# Effective perpendicular anisotropy and critical thickness in Co/Pt(111) multilayers

A Co layer of thickness $t$ between Pt layers is magnetised along the film normal if its effective anisotropy $K_\mathrm{eff}$ is positive, and in the film plane if it is negative. The sign depends on a competition between interfaces, bulk, strain and stray field. Two derivations follow, one from energies and one from torques. Both lead to

$$K_\mathrm{eff}\,t = 2K_s-(K_d-K_v)\,t+B\eta\,\min(t,t_c),\qquad K_d=\tfrac12\mu_0M_s^2 .$$

## Conventions and shared premises

The angle $\theta$ is measured from the film normal, and energies refer to one Co layer.

- The strain-free bulk anisotropy has energy density $K_v\sin^2\theta$.
- Each of the two equal interfaces has energy per area $K_s\sin^2\theta$, with $K_s>0$.
- An equal biaxial in-plane strain $\varepsilon$ (tension positive) adds the energy density $B\varepsilon\sin^2\theta$. The coefficient $B$ includes the effect of the strain along the normal at zero normal stress.
- Layers are flat and laterally infinite, and $\mathbf M$ varies along the normal $z$ at most. All Co layers turn together, and Pt carries no moment.

The normal component of the flux density is continuous and vanishes outside the stack. Hence the stray field in Co is $H_z=-M_s\cos\theta$, whatever the Pt thickness.

**Strain.** Let Pt keep its in-plane lattice, so that a coherent Co layer has $\varepsilon=\eta$, with misfit $\eta>0$. Misfit dislocations lower the strain at a cost $\Gamma$ per area and per unit of relieved strain. With elastic energy density $Y\varepsilon^2$, the strain minimises

$$Y\varepsilon^2t+\Gamma(\eta-\varepsilon),\qquad 0\le\varepsilon\le\eta .$$

Magnetic terms are left out of this minimisation, and $\Gamma$ is taken as independent of $t$. The stationary point is $\varepsilon=\Gamma/(2Yt)$. It lies within the allowed range when $t\ge t_c=\Gamma/(2Y\eta)$. Therefore

$$\varepsilon=\eta\quad(t\le t_c),\qquad \varepsilon=\eta\,\frac{t_c}{t}\quad(t\ge t_c).$$

## Derivation 1: energy of a uniformly magnetised layer

Let $\theta$ be the same throughout the Co thickness. The stray-field energy density is

$$-\tfrac12\mu_0\mathbf M\cdot\mathbf H=\tfrac12\mu_0M_s^2\cos^2\theta=K_d-K_d\sin^2\theta .$$

Summing all contributions per area gives

$$E(\theta)=K_d t+\left[(K_v+B\varepsilon-K_d)\,t+2K_s\right]\sin^2\theta .$$

Define $K_\mathrm{eff}$ by $E(90^\circ)-E(0)=K_\mathrm{eff}\,t$. Then

$$K_\mathrm{eff}=K_v+B\varepsilon-\tfrac12\mu_0M_s^2+\frac{2K_s}{t}.$$

The energy is lowest at $\theta=0$ for $K_\mathrm{eff}>0$ and at $\theta=90^\circ$ for $K_\mathrm{eff}<0$.

Now multiply by $t$ and insert the strain.

**Coherent branch, $t\le t_c$:**

$$K_\mathrm{eff}t=(K_v+B\eta-K_d)\,t+2K_s .$$

**Relaxed branch, $t\ge t_c$:**

$$K_\mathrm{eff}t=(K_v-K_d)\,t+2K_s+B\eta t_c .$$

Each branch is a straight line, and the two lines meet at $t_c$. On crossing $t_c$ the slope changes by $-B\eta$ and the extrapolated intercept changes by $+B\eta t_c$. The magnetoelastic term has moved from the slope to the intercept.

For $K_d>K_v$ there is one zero. If $K_\mathrm{eff}(t_c)>0$, it lies on the relaxed branch:

$$t^*=\frac{2K_s+B\eta t_c}{K_d-K_v}.$$

If $K_\mathrm{eff}(t_c)<0$, it lies on the coherent branch:

$$t^*=\frac{2K_s}{K_d-K_v-B\eta}.$$

Without strain, both expressions reduce to $t^*=2K_s/(\tfrac12\mu_0M_s^2-K_v)$.

## Derivation 2: torque balance with interface boundary conditions

Here the tilt $\theta(z)$ may vary through the thickness, $-t/2\le z\le t/2$. Exchange stiffness $\kappa$ connects neighbouring planes. Apply a field $H$ along the normal, positive when parallel to the magnetisation, and tilt the moments by a small angle.

Count torques positive if they increase $\theta$. Per volume, to first order in $\theta$, they are:

- exchange: $2\kappa\theta''$
- stray field: $+2K_d\theta$
- bulk and strain anisotropy: $-2(K_v+B\varepsilon)\theta$
- applied field: $-\mu_0M_sH\theta$

**Definition of the anisotropy.** A rigid moment with energy density $K_\mathrm{eff}\sin^2\theta$ feels the torque $-(2K_\mathrm{eff}+\mu_0M_sH)\theta$. It becomes neutral at $H_0=-2K_\mathrm{eff}/(\mu_0M_s)$. Use this relation to define $K_\mathrm{eff}$ for the layer, with $H_0$ the first field at which a tilted profile is in equilibrium as $H$ is lowered from large positive values.

At $H_0$ the torque balance reads

$$\kappa\theta''+(K_\mathrm{eff}+K_d-K_v-B\varepsilon)\,\theta=0 .$$

At the interfaces the exchange torque balances the interface torque:

$$\kappa\theta'=-K_s\theta\ \text{ at } z=+\tfrac t2,\qquad \kappa\theta'=+K_s\theta\ \text{ at } z=-\tfrac t2 .$$

The first profile to appear is $\theta\propto\cos qz$, with $\kappa q^2=K_\mathrm{eff}+K_d-K_v-B\varepsilon$. Setting $x=qt/2$, the boundary condition becomes

$$x\tan x=\beta,\qquad \beta=\frac{K_st}{2\kappa},\qquad 0<x<\frac{\pi}{2}.$$

Odd profiles require $x\cot x=-\beta$, hence $x>\pi/2$, and appear at a lower field. Solving for the anisotropy,

$$K_\mathrm{eff}=K_v+B\varepsilon-K_d+\frac{4\kappa x^2}{t^2}.$$

**Stiff limit.** For $\kappa\to\infty$ at fixed $t$, $\beta\to0$ and $x^2/\beta\to1$. The last term becomes $4\kappa\beta/t^2=2K_s/t$, so

$$K_\mathrm{eff}=K_v+B\varepsilon-\tfrac12\mu_0M_s^2+\frac{2K_s}{t}.$$

**Kink from the torque.** The strain torque per area is $-2B\varepsilon t\,\theta=-2B\eta\min(t,t_c)\,\theta$. Up to $t_c$ it grows with thickness, like a bulk torque. Above $t_c$ it stays constant, like an interface torque. Multiplying $K_\mathrm{eff}$ by $t$ therefore gives the law stated at the start. Setting it to zero on each side of $t_c$ gives the two expressions for $t^*$, with the same conditions on the sign of $K_\mathrm{eff}(t_c)$.

**Finite stiffness.** From $x\tan x=x^2+x^4/3+\dots$ follows $x^2=\beta-\beta^2/3+\dots$, and thus

$$\frac{4\kappa x^2}{t^2}=\frac{2K_s}{t}-\frac{K_s^2}{3\kappa}+\dots$$

The first correction does not depend on $t$. In a plot of $K_\mathrm{eff}t$ it changes the slope and leaves the intercept alone.

## Worked example

Take a model multilayer of the Co/Pt(111) kind. All its parameters are assumed:

| Quantity | Assumed value |
|---|---|
| $M_s$ | 1.4 × 10⁶ A/m |
| $K_v$ | 0.4 MJ/m³ |
| $K_s$ | 0.5 mJ/m² |
| $B$ | 20 MJ/m³ |
| $\eta$ | 0.02 |
| $t_c$ | 0.8 nm |
| $\kappa$ | 1.5 × 10⁻¹¹ J/m |

The stray-field term is $K_d=$ 1.23 MJ/m³. The stiff-limit law gives:

| $t$ (nm) | $\varepsilon$ | $K_\mathrm{eff}t$ (mJ/m²) | $K_\mathrm{eff}$ (MJ/m³) |
|---|---|---|---|
| 0.4 | 0.0200 | 0.827 | 2.07 |
| 0.8 | 0.02 | 0.655 | 0.818 |
| 1.2 | 0.0133 | 0.322 | 0.268 |
| 2.0 | 0.00800 | −0.343 | −0.172 |

Since $K_\mathrm{eff}(t_c)>0$, the relaxed branch applies and $t^*=$ 1.59 nm. Two shortcuts miss this value:

- Dropping the strain term altogether gives 1.20 nm.
- Extending the coherent line beyond $t_c$ gives 2.32 nm.

Compared with the full law, the line without strain crosses zero at too small a thickness and the extended coherent line at too large a one. The plot shows $K_\mathrm{eff}t$ against $t$ in the stiff limit, with $M_s$, $K_v$, $K_s$, $B$, $\eta$ and $t_c$ fixed at the values assumed above. The full law follows the coherent line up to $t_c=$ 0.8 nm, then bends and runs parallel to the line without strain.

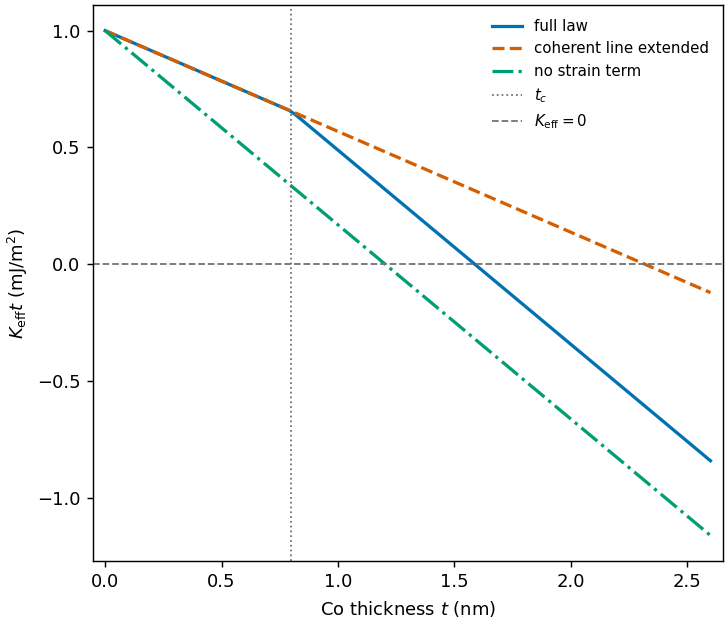

**Reading the plot.** A line through the two points above $t_c$ has the intercept 1.32 mJ/m². Half of it is 0.660 mJ/m², which is $K_s+B\eta t_c/2$ and not $K_s$. To separate the terms:

1. Fit the two branches separately.
2. Take $K_s$ as half the intercept of the coherent branch.
3. Take $B\eta$ as the coherent slope minus the relaxed slope.
4. Take $K_v$ as the relaxed slope plus $K_d$.

**Check on stiffness.** At $t^*$ the parameter $\beta$ is 0.0265. Solving $x\tan x=\beta$ together with $K_\mathrm{eff}=0$ lowers the critical thickness from 1.587 nm to 1.577 nm.

## What each route assumes

Both routes use the shared premises: flat, laterally uniform layers that turn together, second-order anisotropy terms in $\sin\theta$, equal interfaces, and $K_s$, $K_v$ and $B$ independent of thickness and strain. Both take the strain from the minimisation above.

| | Derivation 1 | Derivation 2 |
|---|---|---|
| Profile through the thickness | assumed uniform | solved for; uniform in the stiff limit |
| Tilt angle | any | small |
| Criterion | lowest energy | first neutral equilibrium as $H$ is lowered |
| Exchange stiffness | does not enter | enters through $\beta=K_st/(2\kappa)$ |

Because $\tan x>x$ for $0<x<\pi/2$, Derivation 2 gives $x^2<\beta$. At finite stiffness its $K_\mathrm{eff}$ is therefore below that of Derivation 1, and the two agree as $\kappa\to\infty$ at fixed $t$.